\section*{Response of a split-off state to band width, coupling and level energy}

\textbf{Model.} An adsorbate orbital $\varepsilon_a$ couples to the narrowed $d$ band of a Pd monolayer on Au(111). The band is modelled as semi-elliptic, with centre $\varepsilon_c$ and half-width $w$; other bands are left out. Electrons are independent, $T=0$, and energies count from $E_F=0$, which lies inside the band. All quantities are per spin. $\beta^2$ is the total squared coupling, spread evenly over the band states. Write $y=\varepsilon-\varepsilon_c$ and $a=\varepsilon_a-\varepsilon_c$.

Assumed parameters: $w=1.5$ eV, $\beta=1.2$ eV, $\varepsilon_c=-1.0$ eV, $\varepsilon_a=-2.0$ eV.

\textbf{Question.} One parameter is changed at a time, the others staying fixed:
\begin{itemize}
\item[A.] $w$ is reduced to $1.2$ eV.
\item[B.] $\beta$ is reduced to $0.5$ eV.
\item[C.] $\varepsilon_a$ is raised by $0.3$ eV.
\end{itemize}
How do the bonding state $\varepsilon_b=\varepsilon_c+y_b$, its distance $\delta=-w-y_b$ below the band and the grand-potential change $\Omega$ relative to the bare band respond?

\textbf{Result used.} Inside the band
\begin{equation}
\Delta=\frac{2\beta^2}{w^2}\sqrt{w^2-y^2},\qquad \Lambda=\frac{2\beta^2}{w^2}\,y .
\end{equation}
Outside, $\Delta=0^+$ and
\begin{equation}
\Lambda=\frac{2\beta^2}{w^2}\left(y-\operatorname{sgn}(y)\sqrt{y^2-w^2}\right).
\end{equation}
Split-off states solve $y-a-\Lambda(y)=0$. Outside the band $\Lambda'<0$, so the left side increases with $y$. Its values at the edges, where $\Lambda(\pm w)=\pm2\beta^2/w$, give
\begin{equation}
\text{bonding: } a<-w+\frac{2\beta^2}{w},\qquad \text{antibonding: } a>w-\frac{2\beta^2}{w}.
\end{equation}
The bonding root is
\begin{equation}
y_b=-\frac12\left(S+\frac{w^2}{S}\right),\quad S=-a+\sqrt{a^2+4\beta^2-w^2}.
\end{equation}
The orbital adds $\theta/\pi$ states below $\varepsilon$, with $\theta=\operatorname{arccot}[(\varepsilon_a+\Lambda-\varepsilon)/\Delta]$ between $0$ and $\pi$. Summing $\varepsilon-E_F$ over the added states and integrating by parts gives
\begin{equation}
\Omega=-\frac1\pi\int_{-\infty}^{E_F}\theta\,d\varepsilon
=-\delta-\frac1\pi\int_{\varepsilon_c-w}^{E_F}\theta\,d\varepsilon .
\end{equation}
This is the grand-potential change relative to the bare band. Without a bonding state the term $-\delta$ is absent.

\textbf{Reasoning.}

\emph{A.} Put $u=-y_b$, $R=\sqrt{u^2-w^2}$ and $K=2\beta^2/(u+R)^2$. Differentiating $u=-a+2\beta^2/(u+R)$ gives
\begin{equation}
0<\frac{du}{dw}=\frac{Kw}{R+K(u+R)}<\frac{w}{u+R}<1 .
\end{equation}
Narrowing therefore raises $\varepsilon_b$, but the band edge rises faster: $\delta$ grows. Both split-off conditions become easier to meet. This argument gives no sign for the change of $\Omega$.

The energy $\varepsilon$ of the bonding state and that of the lower band edge are plotted against the half-width $w$, with $\beta=1.2$ eV, $\varepsilon_c=-1.0$ eV and $\varepsilon_a=-2.0$ eV held fixed. Read from right to left, both curves rise as the band narrows, but the edge rises faster, so the distance $\delta$ between them widens.

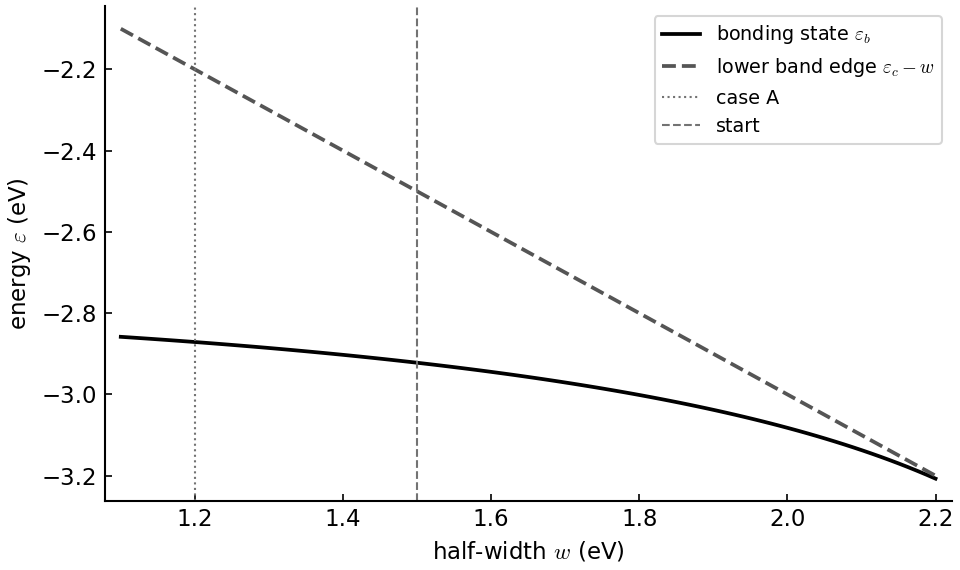

\emph{B.} Smaller $\beta$ weakens $\Lambda$, so $\varepsilon_b$ rises. It reaches the band at $\beta_c=\sqrt{w(w+a)/2}=0.612$ eV, which exceeds the new $\beta$: the state disappears. $\Omega$ is a minimum of functions linear in $\beta$, hence concave, and it is even in $\beta$. It cannot fall when $\beta$ decreases towards zero.

\emph{C.} $dy_b/da=1/(1-\Lambda')$ lies between 0 and 1, so $\varepsilon_b$ rises by less than $\varepsilon_a$ and $\delta$ shrinks. The slope $\partial\Omega/\partial\varepsilon_a$ is the orbital's occupation, so $\Omega$ rises by at most the shift.

\textbf{Calculation} (energies in eV).

\begin{tabular}{lccc}
case & $\varepsilon_b$ & $\delta$ & $\Omega$\\
\hline
start & $-2.922$ & $0.422$ & $-2.151$\\
A & $-2.871$ & $0.671$ & $-2.115$\\
B & none & none & $-2.014$\\
C & $-2.767$ & $0.267$ & $-1.890$
\end{tabular}

In A, $\varepsilon_b$ rises by $0.051$ eV while $\delta$ grows by $0.249$ eV. The antibonding threshold $w-2\beta^2/w$ drops from $-0.420$ to $-1.20$ eV, below $a=-1.00$ eV, so an empty antibonding state also splits off. In B, $\Omega$ rises by $0.137$ eV. In C, $\varepsilon_b$ rises by $0.155$ eV and $\Omega$ by $0.261$ eV, both less than the shift of $\varepsilon_a$.